# The viscosity–conductivity criterion for a laminar nanofluid channel

Particles suspended in a coolant change both its thermal conductivity $k$ and its viscosity $\mu$. We describe a dilute suspension with solid volume fraction $\phi$ by the linear laws

$$k=k_0(1+A\phi),\qquad \mu=\mu_0(1+B\phi),$$

with $A,B>0$. The subscript 0 marks the base liquid and the channel designed for it. The higher conductivity lets a wider channel deliver the same heat transfer coefficient, and the wider channel offers less resistance to flow. At fixed flow rate, length and heat transfer coefficient, this gain outweighs the added viscosity to first order in $\phi$ if and only if

$$B<4\cdot A .$$

This page derives the criterion from one velocity mode and one temperature mode. It then compares that model with the full solution and evaluates it for a model of alumina particles in water.

## Premises and conventions

- The channel is straight and round, with radius $R$, diameter $D=2R$ and length $L$. It carries a volume flow rate $Q$ in the $z$ direction.
- The flow is steady and laminar, with no slip at the wall. The velocity and temperature profiles are fully developed over the whole length $L$.
- The suspension is a homogeneous, incompressible Newtonian fluid. Its properties do not depend on position or temperature, and viscous heating is left out.
- A uniform heat flux $q$ enters the fluid through the wall.
- The heat transfer coefficient is $h=q/(T_w-T_b)$, where $T_w$ is the wall temperature and $T_b$ is the bulk temperature, the flow-weighted mean over the cross-section. The Nusselt number is $\mathrm{Nu}=hD/k$.
- The pumping power is the hydraulic power $P=Q\,\Delta p$, where $\Delta p$ is the pressure drop over $L$.
- The volumetric heat capacity $\rho c$ is taken to be the same with and without particles.

The two designs being compared share $Q$, $L$ and $h$. The diameter is the free variable.

## The smallest model

With $s=r/R$ as the radial coordinate, both fields are built from the single function

$$w(s)=1-s^2 ,$$

which is smooth on the axis and vanishes at the wall.

### One velocity mode

The axial velocity $u$ obeys

$$\frac{\mu}{r}\frac{d}{dr}\left(r\frac{du}{dr}\right)=-\frac{\Delta p}{L}.$$

The radial Laplacian of $w$ is the constant $-4/R^2$, so $u=Uw$ solves this equation with $U=\Delta p\,R^2/(4\mu L)$. Integration over the cross-section gives $Q=\pi R^2U/2$. Eliminating $U$ yields the Hagen–Poiseuille law and the pumping power:

$$\Delta p=\frac{128\,\mu LQ}{\pi D^4},\qquad P=\frac{128\,\mu LQ^2}{\pi D^4}. \tag{1}$$

### One temperature mode

In the developed state the temperature rises along the channel at the same rate at every radius. The energy balance of a slice fixes that rate:

$$\rho c\,Q\,\frac{\partial T}{\partial z}=2\pi Rq .$$

Since $T$ is linear in $z$, the axial conduction term $\partial^2T/\partial z^2$ vanishes, and the energy equation is

$$\rho c\,u\,\frac{\partial T}{\partial z}=\frac{k}{r}\frac{\partial}{\partial r}\left(r\frac{\partial T}{\partial r}\right).$$

Write $T=T_w(z)-(qR/k)\,\theta(s)$ and insert $u=2Qw/(\pi R^2)$. The heat capacity cancels, leaving

$$-\frac1s\frac{d}{ds}\left(s\frac{d\theta}{ds}\right)=4w,\qquad \theta(1)=0,\qquad \theta'(0)=0 . \tag{2}$$

The flow-weighted mean of $\theta$ gives $T_w-T_b=qR\,\theta_b/k$, and hence the Nusselt number:

$$\theta_b=4\int_0^1 w\,\theta\,s\,ds,\qquad \mathrm{Nu}=\frac{2}{\theta_b}.$$

We solve (2) by the Galerkin method. Expand $\theta=\sum_j b_jw^j$ with $j\ge1$, multiply the equation by $w^i s$ and integrate by parts. The boundary terms vanish, so

$$\sum_jK_{ij}b_j=f_i,\qquad \theta_b=\sum_i f_ib_i ,$$

where

$$K_{ij}=\int_0^1\frac{d(w^i)}{ds}\frac{d(w^j)}{ds}\,s\,ds,\qquad f_i=4\int_0^1w^{i+1}s\,ds=\frac{2}{i+2}.$$

The smallest model keeps the term $j=1$. Then $K_{11}=1$ and $f_1=2/3$, which gives

$$b_1=\frac23,\qquad \theta_b=\frac49,\qquad \mathrm{Nu}_1=\frac92 .$$

This Nusselt number contains no fluid property, flow rate or diameter.

### Sizing the channel

A required $h$ fixes the diameter at $D=\mathrm{Nu}\,k/h$. The nanofluid channel is therefore wider by the factor

$$\frac{D}{D_0}=\frac{k}{k_0}=1+A\phi .$$

Substituting $D$ into (1) gives

$$P=\frac{128\,LQ^2h^4}{\pi\,\mathrm{Nu}^4}\,\frac{\mu}{k^4}. \tag{3}$$

The first factor is common to both designs, so

$$\boxed{\frac{P}{P_0}=\frac{1+B\phi}{(1+A\phi)^4}=1+(B-4\cdot A)\,\phi+O(\phi^2).} \tag{4}$$

The first-order term is negative if and only if $B<4\cdot A$. The factor of four is the power of the diameter in (1). If the diameter is left at $D_0$, equation (1) gives $P/P_0=1+B\phi>1$, so the saving depends on widening the channel.

### Finite loading and the borderline case

If the linear laws are taken to hold at finite $\phi$, expanding the denominator of (4) shows that $P<P_0$ is equivalent to

$$B<B_*(\phi)=4\cdot A+6\cdot A^2\phi+4\cdot A^3\phi^2+A^4\phi^3 . \tag{5}$$

The threshold $B_*$ increases with $\phi$ and tends to $4\cdot A$ as $\phi\to0$. Under the linear laws, $B<4\cdot A$ is thus sufficient at every loading. For $B>4\cdot A$, the pumping power exceeds $P_0$ at all loadings small enough that $B_*(\phi)<B$.

At $B=4\cdot A$ the first-order coefficients do not settle the question. Adding terms $A_2\phi^2$ to $k/k_0$ and $B_2\phi^2$ to $\mu/\mu_0$ gives, in that case,

$$\frac{P}{P_0}=1+\left(B_2-4\cdot A_2-6\cdot A^2\right)\phi^2+O(\phi^3),$$

and the sign of the change depends on $A_2$ and $B_2$.

## Comparison with the general statement

### A second mode completes the round channel

Keeping $w$ and $w^2$ in the temperature gives

$$\begin{pmatrix}1&2/3\\2/3&2/3\end{pmatrix}\begin{pmatrix}b_1\\b_2\end{pmatrix}=\begin{pmatrix}2/3\\1/2\end{pmatrix},$$

with solution $b_1=1/2$ and $b_2=1/4$. The profile is

$$\theta=\frac w2+\frac{w^2}{4}=\frac34-s^2+\frac{s^4}{4}.$$

Substitution shows that it satisfies (2) at every $s$, so it is the exact solution and further modes have zero amplitude. Its mean and Nusselt number are

$$\theta_b=\frac13+\frac18=\frac{11}{24},\qquad \mathrm{Nu}_2=\frac{48}{11}.$$

The one-mode model overestimates the Nusselt number, and with it the diameter, by the factor $33/32$. By (3) it underestimates the pumping power by the factor $(32/33)^4$, which is 0.884. The same factor multiplies $P$ and $P_0$. The one-mode model therefore gives the ratio (4) and the threshold (5) exactly.

### Any cross-section enlarged at fixed shape

The cancellation follows from scaling. Take a straight channel of any cross-section, let $D$ be one of its linear dimensions, and measure the transverse coordinates in units of $D$. Let the heat input per unit length $q'$ be uniform along the channel, and let the wall temperature be uniform around the perimeter, whose length is $\ell D$. Define $h$ with the mean wall flux $q'/(\ell D)$, and keep the other premises.

Put $u=\Delta p\,D^2v/(\mu L)$ and $T=T_w-(q'/k)\,\Theta$. The momentum and energy equations become

$$-\nabla^2v=1,\qquad -\nabla^2\Theta=\frac vJ,\qquad J=\int v\,dS ,$$

with $v=\Theta=0$ on the wall and $dS$ the scaled area element. These problems contain the shape and no other parameter. The same is then true of $J$ and of the mean $\Theta_b=J^{-1}\int v\,\Theta\,dS$. In terms of these two numbers,

$$P=\frac{\mu LQ^2}{JD^4},\qquad h=\frac{k}{\ell\,\Theta_b\,D}.$$

For the circle, $J=\pi/128$, $\ell=\pi$ and $\Theta_b=11/(48\pi)$, which recovers (1) and $\mathrm{Nu}_2$. Eliminating $D$ at fixed $h$, $Q$ and $L$ gives the general statement

$$\frac{P}{P_0}=\frac{\mu}{\mu_0}\left(\frac{k_0}{k}\right)^4 .$$

It holds for any dependence of $k$ and $\mu$ on loading, and it reduces to (4) for the linear laws. The one-mode model reproduces it because it retains both scalings, $P\propto\mu/D^4$ and $h\propto k/D$.

## A particle model for A and B

### Conductivity

Take non-interacting spheres of radius $a$ and conductivity $k_s=\kappa k_0$, with $\kappa>1$ and no thermal resistance at their surface. Place one sphere in a temperature gradient of magnitude $G$. In spherical coordinates $(\xi,\vartheta)$ centred on it, a single angular mode solves Laplace's equation:

$$T_{\rm in}=-gG\,\xi\cos\vartheta,\qquad T_{\rm out}=-G\left(\xi-\beta\frac{a^3}{\xi^2}\right)\cos\vartheta .$$

Continuity of temperature at $\xi=a$ requires $g=1-\beta$. Continuity of the normal heat flux requires $\kappa g=1+2\beta$. Hence

$$g=\frac{3}{\kappa+2},\qquad \beta=\frac{\kappa-1}{\kappa+2}.$$

To first order in $\phi$, the volume-averaged heat flux is $k_0G+\phi\,(k_s-k_0)\,gG$. Setting this equal to $kG$ gives

$$A=\frac{3(\kappa-1)}{\kappa+2}=3-\frac{9}{\kappa+2}. \tag{6}$$

### Viscosity

Einstein's law for dilute, rigid, non-interacting spheres with no slip gives a relative viscosity increase of $5/2$ times their volume fraction. To vary $B$ at fixed $A$, we let each model particle carry a layer of liquid of thickness $\delta$ that moves rigidly with it and has conductivity $k_0$. The layer leaves the conduction problem unchanged, while the flow sees a sphere of radius $a+\delta$. With $\phi$ still counting the solid volume,

$$B=\frac52\left(1+\frac{\delta}{a}\right)^3 . \tag{7}$$

### The criterion in particle variables

For bare spheres, $\delta=0$, the condition $B<4\cdot A$ becomes $5(\kappa+2)<24(\kappa-1)$, or

$$\kappa>\frac{34}{19}.$$

When this is met, the first-order saving survives for layers thinner than

$$\delta_c=a\left[\left(\frac{8\cdot A}{5}\right)^{1/3}-1\right]. \tag{8}$$

Equation (6) also gives $A<3$ for every finite $\kappa$. In this model, no choice of particle conductivity produces a first-order saving once $B\ge12$.

## Numbers for a model of alumina in water

All material parameters here are assumed round values, and the results belong to the model. For the liquid we assume a conductivity of 0.6 W/(m K), a viscosity of 0.001 Pa s, a density of 1000 kg/m³ and a specific heat of 4000 J/(kg K). For the particles we assume a conductivity of 30 W/(m K) and a radius of 10 nm. We compare bare particles with particles carrying assumed layers of 5 nm and 10 nm.

The channel has a length of 20 mm, carries 10 mm³/s and must deliver a heat transfer coefficient of 10000 W/(m² K). With the base liquid, the two levels of the model give:

| Temperature modes | Nu | $D_0$ (mm) | $\Delta p$ (Pa) | $P_0$ (W) |
|---|---|---|---|---|
| One | 4.500 | 0.270 | 1530 | 1.53 × 10⁻⁵ |
| Two (exact) | 4.364 | 0.262 | 1730 | 1.73 × 10⁻⁵ |

The conductivity ratio $\kappa$ is 50, so (6) gives 2.83 for $A$ and 11.31 for the dilute threshold $4\cdot A$. At a solid fraction of 0.005, the conductivity and the diameter both grow by 1.41 %. The two-mode diameter goes from 0.2618 mm to 0.2655 mm, and the finite-loading threshold $B_*$ is 11.55.

| $\delta$ (nm) | $B$ | $B/(4\cdot A)$ | $P/P_0$, first order | $P/P_0$, full ratio (4) | $P$, two modes (W) |
|---|---|---|---|---|---|
| 0 | 2.50 | 0.221 | 0.956 | 0.957 | 1.66 × 10⁻⁵ |
| 5 | 8.44 | 0.746 | 0.986 | 0.985 | 1.71 × 10⁻⁵ |
| 10 | 20 | 1.77 | 1.043 | 1.040 | 1.80 × 10⁻⁵ |

The bare particles lower the pumping power by 4.3 %. With the thinner layer, $B$ exceeds $A$, so the viscosity rises by a larger fraction than the conductivity. The power still falls, by 1.5 %, because $B$ remains below $4\cdot A$. With the thicker layer, $B$ exceeds both $4\cdot A$ and $B_*$, and the power rises by 4.0 %. The dilute crossover (8) lies between these two layers, at 6.54 nm.

The pumping power falls with loading for the bare particles and the 5 nm layer, but rises for the 10 nm layer. The curves show the full ratio (4) against $\phi$ at fixed $Q$, $L$ and $h$, with $A$ equal to 2.83. The curve for the crossover thickness $\delta_c$, where $B=4\cdot A$, starts with zero slope and, under the linear laws, bends below $P/P_0=1$ only at second order in $\phi$.

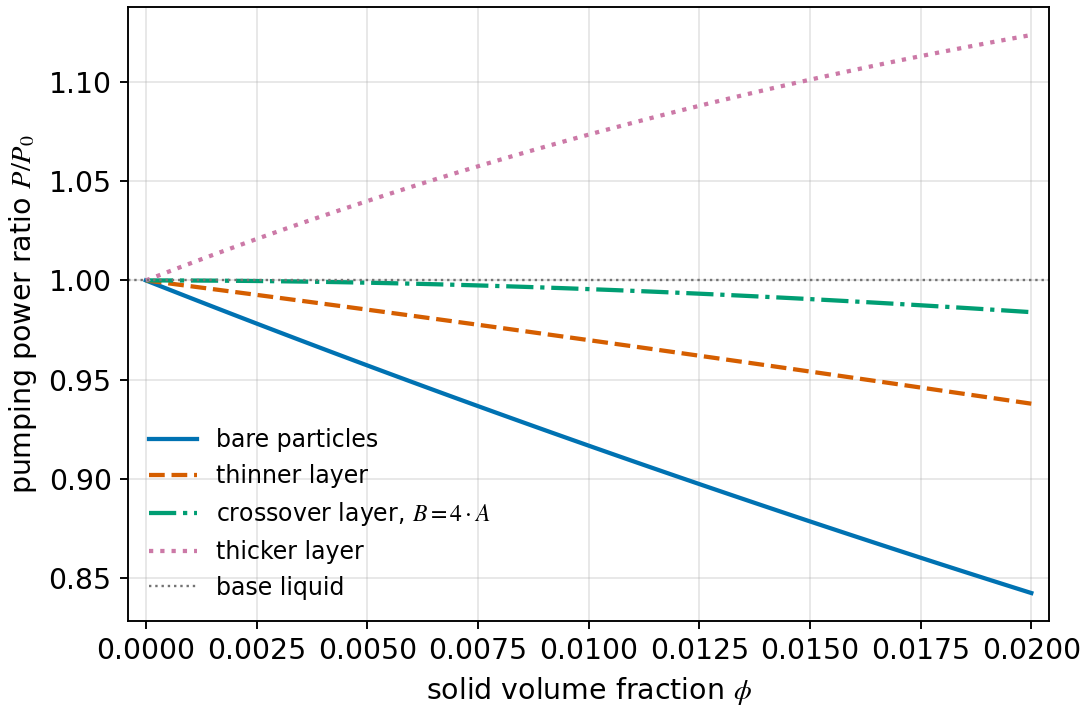

## What fixed h means for the temperatures

The channel absorbs a total heat load $H=q\pi DL$. The definition of $h$ and the energy balance give the wall-to-bulk difference and the rise of the bulk temperature from inlet to outlet:

$$T_w-T_b=\frac{H}{\pi L\,\mathrm{Nu}\,k},\qquad \Delta T_b=\frac{H}{\rho c\,Q}.$$

If the two designs carry the same wall flux $q$, they have the same $T_w-T_b$. The wider channel then absorbs more heat by the factor $1+A\phi$, and its bulk temperature rise grows by that factor.

If they carry the same load $H$, they have the same $\Delta T_b$, by the premise of equal heat capacity. The wider channel then has a wall-to-bulk difference smaller by the factor $1/(1+A\phi)$. For a load of 0.5 W in the two-mode example, the bulk temperature rises by 12.5 K in both designs, and $T_w-T_b$ falls from 3.04 K to 3.00 K.

At fixed $H$ and $L$, the expression for $T_w-T_b$ contains no diameter. A requirement on that temperature difference therefore leaves $D$ undetermined, whereas a requirement on $h$ sets $D\propto k$ and leads to the criterion $B<4\cdot A$.